\section{The Dirac composite fermion}

Exchanging particles and holes maps a half-filled Landau level to itself. Son's dual action represents this symmetry with one two-component Dirac fermion coupled to an emergent gauge field. Taking the action as a postulate, we derive the density of these fermions and the field they feel, the form of particle--hole conjugation, the two sequences of gapped states on either side of half filling, the Fermi wave vector, the Berry phase and a selection rule for backscattering.

\subsection{Conventions and premises}

Electrons of charge $-e$ move in the $xy$ plane in a uniform magnetic field directed along $-z$. We set $\hbar=e=1$, so that the flux quantum $\phi_0=h/e$ equals $2\pi$. In $A_\mu=(A_0,A_x,A_y)$, the component $A_0$ is the electrostatic potential and $\mathbf A$ is minus the electromagnetic vector potential. The electrons then couple through the Lagrangian density $\rho A_0+\mathbf j\cdot\mathbf A$, where $\rho$ and $\mathbf j$ are their number density and number current. The fields
\begin{equation}
B=\partial_xA_y-\partial_yA_x,\qquad E_i=\partial_iA_0-\partial_tA_i
\end{equation}
are minus the physical ones, and $B>0$. Because current and field are both reversed in sign, the tensor in $j_i=\sigma_{ij}E_j$ is the electrical conductivity, with $e^2/h=1/2\pi$. The magnetic length and the filling factor are
\begin{equation}
\ell=\sqrt{\frac{\hbar}{eB}}=\frac{1}{\sqrt B},\qquad
\nu=\frac{\rho\,\phi_0}{B}=\frac{2\pi\rho}{B}.
\end{equation}

The emergent gauge field $a_\mu$ has the field strengths $b=\partial_xa_y-\partial_ya_x$ and $\mathcal E_i=\partial_ia_0-\partial_ta_i$. With $\epsilon^{0xy}=\epsilon_{xy}=1$ and summation over repeated indices, we abbreviate
\begin{equation}
A\,da\equiv\epsilon^{\mu\nu\lambda}A_\mu\partial_\nu a_\lambda
=A_0\,b+\epsilon_{ij}A_i\,\mathcal E_j ,
\label{eq:cs}
\end{equation}
and likewise for other pairs of gauge fields. The Pauli matrices are $\tau_x,\tau_y,\tau_z$, and $\boldsymbol\tau=(\tau_x,\tau_y)$. There are three premises.

\emph{Premise 1.} The electrons are spin polarized, are confined to the lowest Landau level, and interact through a translation-invariant two-body potential. The temperature is zero and the thermodynamic limit is taken.

\emph{Premise 2.} Their low-energy behavior is described by the action $S=\int dt\,d^2r\,\mathcal L$ with
\begin{equation}
\mathcal L=\psi^\dagger(i\partial_t+a_0)\psi
-v\,\psi^\dagger\boldsymbol\tau\cdot(-i\nabla-\mathbf a)\psi
-\frac{1}{4\pi}A\,da+\frac{1}{8\pi}A\,dA .
\label{eq:action}
\end{equation}
The two-component field $\psi$ is the composite fermion, and its velocity $v>0$ is a parameter. The fields $\psi$ and $a_\mu$ are dynamical, while $A_\mu$ is external. The fermion density $\rho_\psi$ is counted from the Dirac point: each one-fermion state contributes its occupation minus $1/2$, with a cutoff symmetric in energy.

\emph{Premise 3.} Wherever a spectrum or a scattering amplitude is needed, $a_\mu$ is replaced by its mean value, and the composite fermions move independently in that field.

The relations between densities and fields and the form of the symmetry follow from the first two premises. The Landau levels, the Fermi circle and the scattering rates use the third as well.

\subsection{Particle--hole conjugation of the electrons}

Let $c_m$ annihilate an electron in the orbital $\varphi_m(\mathbf r)$, one of the $N_\phi$ orbitals of the level on a torus. The kinetic energy is the same for all orbitals and is dropped, which leaves
\begin{equation}
H=\frac12\sum_{1,2,3,4}V_{1234}\,c_1^\dagger c_2^\dagger c_3c_4,
\qquad V_{1234}^*=V_{4321}.
\end{equation}
The condition on $V$ expresses hermiticity. Particle--hole conjugation is the antiunitary operation $\Theta$ defined by
\begin{equation}
\Theta c_m\Theta^{-1}=c_m^\dagger,\qquad \Theta\, i\,\Theta^{-1}=-i .
\end{equation}
It turns each term of $H$ into $\frac12V_{4321}\,c_1c_2c_3^\dagger c_4^\dagger$. After normal ordering, the quartic part is $\frac12V_{4321}\,c_4^\dagger c_3^\dagger c_2c_1$, which sums to $H$ again. The contractions leave a constant and a one-body term, minus the Hartree--Fock potential of the filled level. That potential commutes with the magnetic translations, which act irreducibly on the level, so by Schur's lemma it is proportional to the electron number $\hat N$. The two coefficients are fixed by noting that $\Theta$ exchanges the empty level, of energy zero, with the full level, of energy $U_{\rm f}$:
\begin{equation}
\Theta H\Theta^{-1}=H+U_{\rm f}\left(1-\frac{2\hat N}{N_\phi}\right).
\end{equation}
Since $\Theta\hat N\Theta^{-1}=N_\phi-\hat N$, the operator $H-U_{\rm f}\hat N/N_\phi$ is invariant. The systems at fillings $\nu$ and $1-\nu$ in the same field therefore have the same excitation energies.

The density is $\rho(\mathbf r)=\sum_{m,m'}\varphi_m^*\varphi_{m'}c_m^\dagger c_{m'}$. Using $c_mc_{m'}^\dagger=\delta_{mm'}-c_{m'}^\dagger c_m$ and $\sum_m|\varphi_m|^2=B/2\pi$, we find
\begin{equation}
\Theta\rho(\mathbf r)\Theta^{-1}=\frac{B}{2\pi}-\rho(\mathbf r).
\label{eq:phrho}
\end{equation}
The potential energy $-\int d^2r\,A_0\rho$ keeps its form, up to a term free of operators, if $A_0$ changes sign. An antiunitary symmetry also reverses time, and $B$ is unchanged. The external field thus transforms as
\begin{equation}
A_0(t)\to-A_0(-t),\qquad \mathbf A(t)\to\mathbf A(-t),
\label{eq:phA}
\end{equation}
so that $B\to B$ and $\mathbf E\to-\mathbf E$.

\subsection{Densities and fields in the dual theory}

Integration by parts gives $\int A\,da=\int a\,dA$ and $\delta\int A\,dA=2\int\delta A\,dA$. With Eq.~\eqref{eq:cs}, the variation of the action with respect to both gauge fields is
\begin{equation}
\begin{split}
\delta S=\int dt\,d^2r\,\Big[&\,\delta a_0\Big(\rho_\psi-\frac{B}{4\pi}\Big)
+\delta a_i\Big(j_{\psi,i}-\frac{\epsilon_{ij}E_j}{4\pi}\Big)\\
&+\delta A_0\,\frac{B-b}{4\pi}
+\delta A_i\,\frac{\epsilon_{ij}(E_j-\mathcal E_j)}{4\pi}\Big],
\end{split}
\end{equation}
where $\rho_\psi=\psi^\dagger\psi$, counted as in Premise 2, and $\mathbf j_\psi=v\,\psi^\dagger\boldsymbol\tau\psi$. The field $a_\mu$ enters the action linearly and acts as a Lagrange multiplier. The coefficients of its variations must vanish:
\begin{equation}
\rho_\psi=\frac{B}{4\pi}=\frac{B}{2\phi_0},\qquad
j_{\psi,i}=\frac{\epsilon_{ij}E_j}{4\pi}.
\label{eq:constraint}
\end{equation}
There is one composite fermion for every two external flux quanta, whatever the number of electrons.

The coefficients of $\delta A_\mu$ are, by definition, the electron density and current:
\begin{equation}
\rho=\frac{B-b}{4\pi},\qquad
j_i=\frac{\epsilon_{ij}(E_j-\mathcal E_j)}{4\pi}.
\label{eq:electron}
\end{equation}
Solving the first relation for $b$ gives the field felt by the composite fermions,
\begin{equation}
b=B-2\rho\,\phi_0=(1-2\nu)B .
\label{eq:b}
\end{equation}
Density and field have exchanged roles. The external field fixes the fermion density, and the departure of the electron density from half filling fixes the field acting on the fermions. For $b\neq0$ we define the signed Dirac filling factor
\begin{equation}
\nu_\psi=\frac{\rho_\psi\phi_0}{b}=\frac{B}{2b}=\frac{1}{2(1-2\nu)},
\qquad\text{or}\qquad
\nu=\frac12-\frac{1}{4\nu_\psi}.
\label{eq:map}
\end{equation}

\subsection{Particle--hole conjugation as time reversal}

Substituting Eq.~\eqref{eq:phrho} into Eq.~\eqref{eq:b} shows that $\Theta$ sends $b$ to $B-2(B-2\pi\rho)=-b$. By Eq.~\eqref{eq:constraint} it leaves $\rho_\psi$ unchanged, so it takes composite fermions into composite fermions. An antiunitary operation that preserves the density of a species and reverses the magnetic field acting on it has the form of time reversal for that species. We therefore set
\begin{equation}
a_0(t)\to a_0(-t),\qquad \mathbf a(t)\to-\mathbf a(-t),
\label{eq:pha}
\end{equation}
which gives $b\to-b$ and $\boldsymbol{\mathcal E}\to\boldsymbol{\mathcal E}$, and look for the accompanying action on the spinor.

The one-fermion Hamiltonian is $H_D-a_0$, with
\begin{equation}
H_D(\mathbf a)=v\,\boldsymbol\tau\cdot\boldsymbol\Pi,\qquad
\boldsymbol\Pi=-i\nabla-\mathbf a .
\end{equation}
Write $\mathcal T=UK$, where $K$ is complex conjugation and $U$ is a constant unitary matrix, and require $\mathcal TH_D(\mathbf a)\mathcal T^{-1}=H_D(-\mathbf a)$. Since $K$ reverses $-i\nabla$, the operation must reverse both $\tau_x$ and $\tau_y$. The matrix $\tau_x$ is real and $\tau_y$ is imaginary, so $U$ must anticommute with $\tau_x$ and commute with $\tau_y$. This fixes $U$ up to a phase:
\begin{equation}
\mathcal T=i\tau_yK,\qquad \mathcal T^2=UU^*=-1 .
\label{eq:T}
\end{equation}
The phase cancels in $UU^*$, so the sign of $\mathcal T^2$ is independent of it. Furthermore $\mathcal T\tau_z\mathcal T^{-1}=-\tau_z$. A mass term $m\,\psi^\dagger\tau_z\psi$ is thus odd, and the symmetry forbids it in the action.

It remains to check the last two terms of Eq.~\eqref{eq:action}. Under Eqs.~\eqref{eq:phA} and \eqref{eq:pha}, both factors of $A_0b$ change sign and neither factor of $\epsilon_{ij}A_i\mathcal E_j$ does, so $\int A\,da$ is invariant. In $A\,dA=A_0B+\epsilon_{ij}A_iE_j$ one factor of each product changes sign. The transformed action is therefore
\begin{equation}
S'=S-\frac{1}{4\pi}\int dt\,d^2r\,A\,dA .
\end{equation}
The difference contains no dynamical field, so the equations of motion are preserved. Differentiating with respect to $A_0$, and remembering that the transformed potential is $-A_0$, gives $-\rho'=\rho-B/2\pi$. This is Eq.~\eqref{eq:phrho}. Particle--hole conjugation of the electrons is thus represented by time reversal of the composite fermions.

\subsection{Dirac Landau levels and the Jain sequences}

In a uniform field $b$ the kinetic momenta obey $[\Pi_x,\Pi_y]=ib$. For $b>0$ the operator $d=(\Pi_x+i\Pi_y)/\sqrt{2b}$ satisfies $[d,d^\dagger]=1$, and
\begin{equation}
H_D=v\sqrt{2b}\begin{pmatrix}0&d^\dagger\\ d&0\end{pmatrix}.
\end{equation}
Let $|N\rangle$ be the eigenstates of $d^\dagger d$. The spinor $(|0\rangle,0)$ has zero energy. For $N\geq1$, the relations $d|N\rangle=\sqrt N\,|N-1\rangle$ and $d^\dagger|N-1\rangle=\sqrt N\,|N\rangle$ show that $(|N\rangle,\pm|N-1\rangle)/\sqrt2$ are eigenstates. Applying $\mathcal T$ gives the eigenstates for $b<0$, with the same energies. For either sign,
\begin{equation}
\varepsilon_{\pm N}=\pm v\sqrt{2|b|N},\qquad N=0,1,2,\dots,
\label{eq:levels}
\end{equation}
with a single level at zero energy. The guiding center commutes with $\boldsymbol\Pi$ and gives each level $|b|/2\pi$ states per unit area.

Now fill all levels up to and including $\varepsilon_n$, with $n\geq0$, and count as Premise 2 prescribes. For $N>n$, the full level $-N$ and the empty level $N$ contribute $\frac12-\frac12=0$. For $1\leq N\leq n$ both are full and contribute $\frac12+\frac12=1$. The zero level has no partner and contributes $\frac12$. Hence
\begin{equation}
\rho_\psi=\Big(n+\frac12\Big)\frac{|b|}{2\pi},\qquad
\nu_\psi=\pm\Big(n+\frac12\Big),
\label{eq:count}
\end{equation}
where the sign is that of $b$. Equating this density to $B/4\pi$ gives $|b|=B/(2n+1)$, and Eq.~\eqref{eq:map} yields
\begin{equation}
\begin{aligned}
\nu_\psi&=+\Big(n+\frac12\Big):& b&=+\frac{B}{2n+1},& \nu&=\frac{n}{2n+1},\\
\nu_\psi&=-\Big(n+\frac12\Big):& b&=-\frac{B}{2n+1},& \nu&=\frac{n+1}{2n+1}.
\end{aligned}
\label{eq:jain}
\end{equation}
These are the two Jain sequences. Members with the same $n$ have fillings that add to one. At equal $B$ they contain the same density of composite fermions, filling the same levels in opposite fields. Both have the mean-field gap
\begin{equation}
\Delta_n=\varepsilon_{n+1}-\varepsilon_n
=\frac{\hbar v}{\ell}\sqrt{\frac{2}{2n+1}}\,\big(\sqrt{n+1}-\sqrt n\big),
\label{eq:gap}
\end{equation}
in which $\hbar$ has been restored.

The Hall conductivity follows from the currents. By the St\v{r}eda formula, a gapped system has a Hall conductivity equal to the derivative of its density with respect to the field, taken with the chemical potential in the gap. From Eq.~\eqref{eq:count}, $j_{\psi,i}=(\nu_\psi/2\pi)\,\epsilon_{ij}\mathcal E_j$. Comparison with Eq.~\eqref{eq:constraint} gives $\boldsymbol{\mathcal E}=\mathbf E/2\nu_\psi$, and Eq.~\eqref{eq:electron} then gives
\begin{equation}
\sigma_{xy}=\frac{e^2}{h}\left(\frac12-\frac{1}{4\nu_\psi}\right)=\nu\,\frac{e^2}{h}.
\label{eq:hall}
\end{equation}

To find the charge of an excitation, place a small density $\rho_{\rm x}$ of fermions in level $n+1$ at fixed $B$. The total $\rho_\psi$ cannot change, so $(n+\frac12)\,\delta|b|/2\pi+\rho_{\rm x}=0$. The electron density changes by $\delta\rho=-\delta b/4\pi=\operatorname{sgn}(b)\,\rho_{\rm x}/(2n+1)$. Each fermion in that level therefore carries the electric charge
\begin{equation}
Q=-\operatorname{sgn}(b)\,\frac{e}{2n+1}.
\label{eq:charge}
\end{equation}

\subsection{The Fermi circle and its Berry phase}

At $\nu=1/2$ the field $b$ vanishes. In the gauge $\mathbf a=0$ the eigenstates of $H_D$ are plane waves with energies $\pm vk$. A full lower band and an empty upper band together have $\rho_\psi=0$, so the density \eqref{eq:constraint} is accommodated in a disk of the upper band, with one state for each wave vector:
\begin{equation}
\int_{k<k_F}\frac{d^2k}{(2\pi)^2}=\frac{k_F^2}{4\pi}=\frac{B}{4\pi},
\qquad k_F=\frac1\ell .
\label{eq:kF}
\end{equation}
In the states \eqref{eq:jain} at the same $B$, this wave vector satisfies $k_F^2=2|b|(n+\frac12)$. The energy $\varepsilon_F=vk_F$ thus lies between $\varepsilon_n$ and $\varepsilon_{n+1}$.

To see how the symmetry fixes the Berry phase, admit a mass for the moment. Write $\mathbf k=k(\cos\theta,\sin\theta)$. The upper eigenvector of $v\,\boldsymbol\tau\cdot\mathbf k+m\tau_z$ is
\begin{equation}
u(\theta)=\begin{pmatrix}\cos(\beta/2)\\ e^{i\theta}\sin(\beta/2)\end{pmatrix},
\qquad \cos\beta=\frac{m}{\sqrt{m^2+v^2k^2}},
\end{equation}
with $0<\beta<\pi$. It is single valued in $\theta$. The Berry phase for a counterclockwise circuit of the Fermi circle is
\begin{equation}
\gamma=i\int_0^{2\pi}u^\dagger\partial_\theta u\,d\theta
=-2\pi\sin^2\frac\beta2=-\pi(1-\cos\beta).
\end{equation}
A single-valued change of the phase of $u$ shifts $\gamma$ by a multiple of $2\pi$. Particle--hole symmetry requires $m=0$, that is $\beta=\pi/2$, and so
\begin{equation}
u(\theta)=\frac{1}{\sqrt2}\begin{pmatrix}1\\ e^{i\theta}\end{pmatrix},
\qquad \gamma=\pi\pmod{2\pi}.
\label{eq:berry}
\end{equation}
The result is independent of $v$ and $k_F$. Inserted in the Onsager rule for the orbit area, $\pi k_N^2=2\pi|b|\,(N+\frac12-\gamma/2\pi)$, it gives $k_N^2=2|b|N$, which reproduces the non-negative levels of Eq.~\eqref{eq:levels}.

\subsection{Backscattering at $2k_F$}

Two states on the Fermi circle differ in wave vector by $2k_F$ when they lie at opposite ends of a diameter. From Eqs.~\eqref{eq:T} and \eqref{eq:berry}, $\mathcal Tu(\theta)=e^{-i\theta}u(\theta+\pi)$, and $K$ reverses the wave vector of a plane wave. Up to a phase, the upper-band state $|-\mathbf k\rangle$ is therefore the Kramers partner $\mathcal T|\mathbf k\rangle$.

Let $O$ be a Hermitian one-fermion operator, with any dependence on position and momentum, that has a definite parity under particle--hole conjugation: $\mathcal TO\mathcal T^{-1}=\eta O$ with $\eta=\pm1$. Antiunitarity means $\langle\chi|\xi\rangle=\langle\mathcal T\xi|\mathcal T\chi\rangle$. Choosing $|\chi\rangle=\mathcal T|\mathbf k\rangle$ and $|\xi\rangle=O|\mathbf k\rangle$, we obtain
\begin{equation}
\langle\mathcal T\mathbf k|O\mathbf k\rangle
=\langle\mathcal TO\mathbf k|\mathcal T^2\mathbf k\rangle
=-\eta\,\langle O\mathcal T\mathbf k|\mathbf k\rangle
=-\eta\,\langle\mathcal T\mathbf k|O\mathbf k\rangle .
\end{equation}
The second step uses $\mathcal T^2=-1$ and the parity of $O$, and the third uses hermiticity. For $\eta=+1$ the amplitude equals its own negative:
\begin{equation}
\langle-\mathbf k|O|\mathbf k\rangle=0
\qquad\text{for particle--hole-even }O .
\label{eq:rule}
\end{equation}
For $\eta=-1$ the argument imposes no condition.

As examples take the even operator $f(\mathbf r)$ and the odd operator $f(\mathbf r)\tau_z$, with $f$ real. For scattering through an angle $\theta$, the amplitude is a Fourier component of $f$ times the spinor factor $M_+=u^\dagger(\theta)u(0)$ or $M_-=u^\dagger(\theta)\tau_zu(0)$, respectively. Equation~\eqref{eq:berry} gives
\begin{equation}
M_\pm=\frac{1\pm e^{-i\theta}}{2},\qquad
|M_+|^2=\cos^2\frac\theta2,\qquad |M_-|^2=\sin^2\frac\theta2 .
\end{equation}
By the golden rule, a weak perturbation of wave vector $\mathbf q$ and frequency $\omega\to0$ excites fermions across the Fermi circle at a rate proportional to $\omega W_\pm(q)$, where
\begin{equation}
W_\pm(q)=\int\frac{d^2k}{(2\pi)^2}\,|M_\pm|^2\,
\delta(vk-\varepsilon_F)\,\delta(v|\mathbf k+\mathbf q|-\varepsilon_F).
\end{equation}
For $0<q<2k_F$, the circles selected by the two delta functions cross at two points, and at each of them $q=2k_F\sin(\theta/2)$ with $0<\theta<\pi$. The gradients of the two arguments have length $v$ and enclose the angle $\theta$, so the Jacobian is $v^2\sin\theta$. Hence $W_\pm=|M_\pm|^2/(2\pi^2v^2\sin\theta)$, or
\begin{equation}
W_+=\frac{1}{4\pi^2v^2}\,\frac{\sqrt{4k_F^2-q^2}}{q},\qquad
W_-=\frac{1}{4\pi^2v^2}\,\frac{q}{\sqrt{4k_F^2-q^2}} .
\end{equation}
As $q\to2k_F$, the odd channel has an inverse-square-root divergence. In the even channel the zero of the amplitude turns this divergence into a square-root zero.

The plot below shows $W_+$ and $W_-$, in units of $1/4\pi^2v^2$, against $q/k_F$, together with their sum, which is the weight without a spinor factor because $|M_+|^2+|M_-|^2=1$. The even channel dominates at small $q$, and the two are equal at $q=\sqrt2\,k_F$, where the scattering angle is $\pi/2$. As $q$ approaches $2k_F$, the odd channel carries the whole divergence of the sum, while the even channel falls toward zero, as Eq.~\eqref{eq:rule} requires.

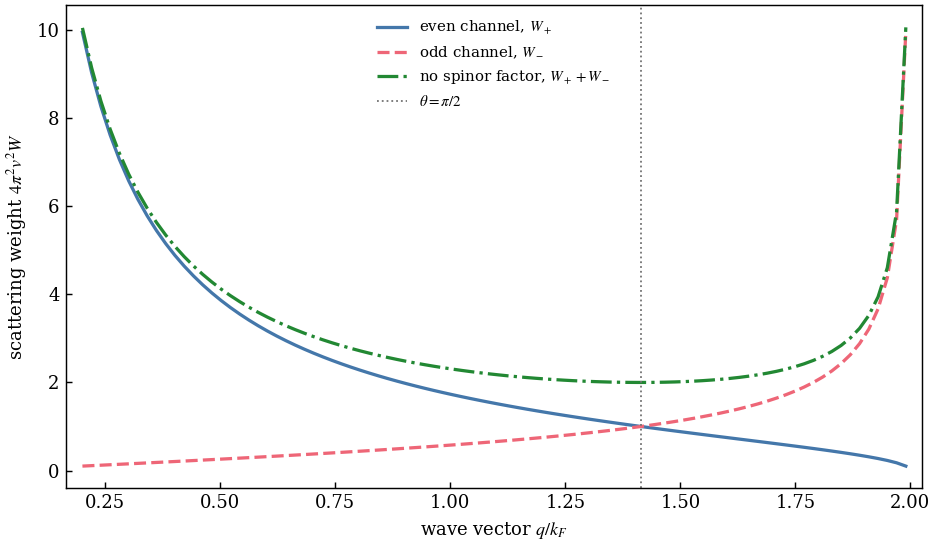

The electron density is outside the scope of Eq.~\eqref{eq:rule}, because its deviation from half filling, $\rho-B/4\pi=-b/4\pi$, is odd. A density modulation along $x$ is a modulation of $a_y$, which acts on the fermions through $-v\,a_y\tau_y$. The spinor factor for backscattering along $x$ is $u^\dagger(\pi)\tau_yu(0)=-i$, which does not vanish.

\subsection{Illustration: $\nu=2/5$ and $\nu=3/5$ in the same field}

Consider a model electron layer that obeys the three premises, in a field $B=10$~T, with an assumed composite-fermion velocity $v=20000$~m/s. The energies below depend on this assumed value and belong to the model; the densities, fields and lengths are independent of it. The magnetic length is $\ell=8.11$~nm, and the density of flux quanta is $B/\phi_0=2.42 \times 10^{11}$~cm$^{-2}$. The fillings $2/5$ and $3/5$ are the pair $n=2$ of Eq.~\eqref{eq:jain}. Equations~\eqref{eq:constraint}, \eqref{eq:b}, \eqref{eq:map}, \eqref{eq:hall} and \eqref{eq:charge} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\nu=2/5$ & $\nu=3/5$\\
\hline
Electron density $\rho$ (cm$^{-2}$) & $9.67 \times 10^{10}$ & $1.45 \times 10^{11}$\\
Fermion density $\rho_\psi$ (cm$^{-2}$) & $1.21 \times 10^{11}$ & $1.21 \times 10^{11}$\\
Field $b$ (T) & $2$ & $-2$\\
Dirac filling $\nu_\psi$ & $+5/2$ & $-5/2$\\
Hall conductivity $\sigma_{xy}$ ($e^2/h$) & $2/5$ & $3/5$\\
Charge $Q$ of a fermion in level $3$ & $-e/5$ & $+e/5$\\
\hline
\end{tabular}
\end{center}

The composite-fermion density is the mean of the two electron densities. In both states each Dirac level holds $|b|/\phi_0=4.84 \times 10^{10}$ states per cm$^2$. Levels $1$ and $2$ count fully and the zero level counts by half, which makes up $\rho_\psi$.

With units restored, Eq.~\eqref{eq:levels} reads $\varepsilon_N=v\sqrt{2\hbar e|b|N}$. In both states the highest filled level lies at $\varepsilon_2=1.45$~meV and the lowest empty one at $\varepsilon_3=1.78$~meV, so that the mean-field gap \eqref{eq:gap} is $\Delta_2=0.326$~meV.

Midway between the two electron densities, at the same $B$, lies the half-filled level. It has $k_F=1/\ell=0.123$~nm$^{-1}$ and $\varepsilon_F=\hbar vk_F=1.62$~meV, between $\varepsilon_2$ and $\varepsilon_3$. The operation $\mathcal T$, which exchanges the two columns of the table, maps this Fermi sea to itself. By Eq.~\eqref{eq:rule}, a particle--hole-even modulation of wave vector $2k_F=0.247$~nm$^{-1}$, that is of period $\pi\ell=25.5$~nm, has zero first-order amplitude for scattering a composite fermion across the Fermi circle.